Take an ion in a crystal next to a lattice site, and let it move along the line through that site by a distance $q$. If everything else is held still, small displacements cost $\tfrac12 kq^2$, where $k$ is the ion's local stiffness. That is the blue curve in panel (a), with energy measured in $k_BT$ and distance in $\sqrt{k_BT/k}$.

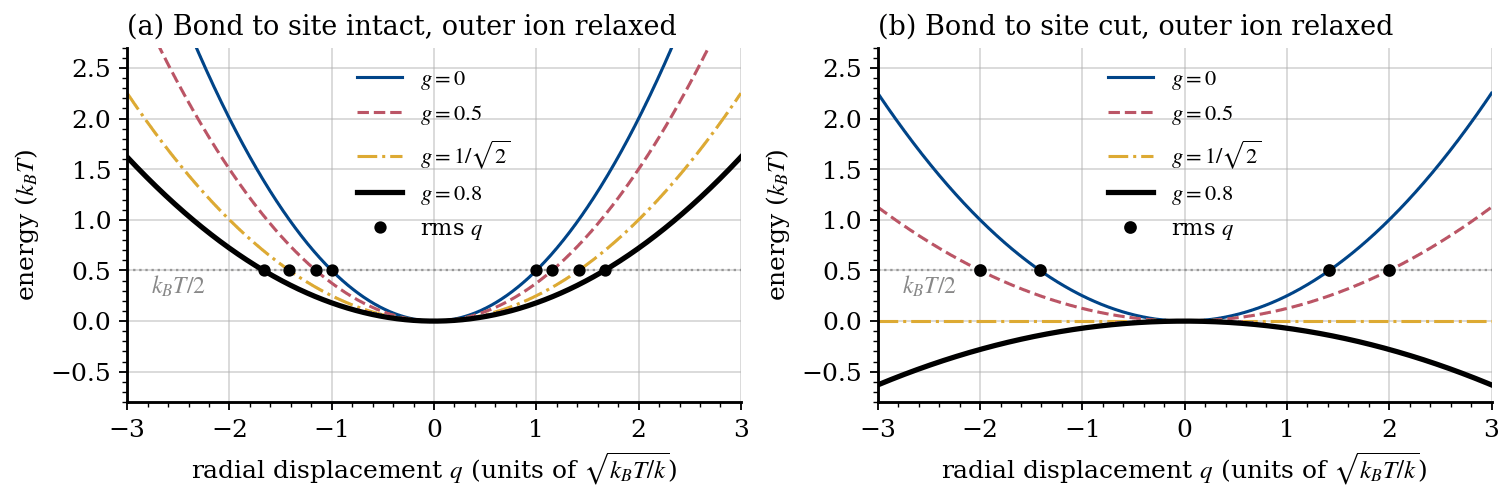

**A neighbour that follows.** Now let the next ion outward move too, by $Q$. In this spring model it has the same local stiffness, and a coupling $g$ links the two:

$$E=\tfrac12 k\,(q^2-2g\,qQ+Q^2).$$

For each $q$, the outer ion lowers the energy most by moving to $Q=gq$. What remains is $\tfrac12k(1-g^2)q^2$. The parabolas in (a) therefore open wider as $g$ grows: the inner ion is no harder or easier to push against a fixed neighbour, but its neighbour now gives way.

**The dots.** A classical coordinate in a parabolic well has mean potential energy $k_BT/2$, whatever the stiffness. Its root-mean-square displacement therefore lies where the curve crosses the dotted line. Thermal motion of the outer ion about its relaxed position does not alter this, because that motion has the same spread at every $q$. Softer wells move the dots sideways, never up.

**Cutting the bond.** Remove the atom at the site, leaving a vacancy, and suppose that its bond supplied half of the local stiffness. Go to $q=2$ and compare the height of each curve in (a) with its partner in (b). All four drop by the same amount, the energy that the bond had stored at that displacement. Cutting subtracts a fixed stiffness, $k/2$, and leaves $k(\tfrac12-g^2)$.

A fixed subtraction matters more when less was there to begin with. For the blue curve, the height at $q=2$ falls by a factor of two. For the dashed curve, the same two readings give a factor of three. The thermal width grows as the square root of that factor, so by $\sqrt2$ and $\sqrt3$.

In a rocksalt oxide the site has six such neighbours. If their arms are independent, the space open to thermal motion grows by $(\sqrt2)^6=8$ without coupling and by $(\sqrt3)^6=27$ at $g=0.5$. At fixed formation energy, the equilibrium concentration of dilute vacancies rises by the same factor, compared with vacancies whose neighbours kept their full stiffness. The cut is identical in both cases; only the neighbour's freedom to follow differs.

**Where the stiffness runs out.** Look in (a) for the curve that has exactly the shape of the blue one in (b). For that value of $g$, letting the outer ion follow costs as much stiffness as cutting the bond. Each change alone leaves half of $k$. Together they leave not a quarter but nothing, as the curve of the same colour in (b) shows. It never reaches the dotted line, so it has no dots: within this model no restoring force limits the excursion.

The black curve goes one step further. In (a) it is an ordinary, soft well; in (b) it bends downward, and the undisplaced position has become a maximum along the relaxed path. Yet neither ion is unstable by itself. Clamp the outer ion at $Q=0$, and the inner one would feel the blue curve of (b), whatever the value of $g$. The outer ion, with the inner one clamped, keeps its full stiffness $k$. The instability belongs to their joint motion. Displace one ion alone and it is pulled back; the coupling shows up in the force on the other, which is pushed the same way.

Well before the curve becomes flat, the growing displacements make terms beyond $q^2$ important, so the harmonic widths can't be trusted close to that limit. The halved stiffness is also a premise of the spring picture. In a real ionic oxide, the curvature of the short-range repulsion is largely cancelled by that of the Coulomb attraction, and removing an oxygen ion takes away little radial stiffness. What carries over to any coupled harmonic system is the order of the accounting: first find the stiffness that remains when the surroundings can follow, then ask how much of it a broken bond removes.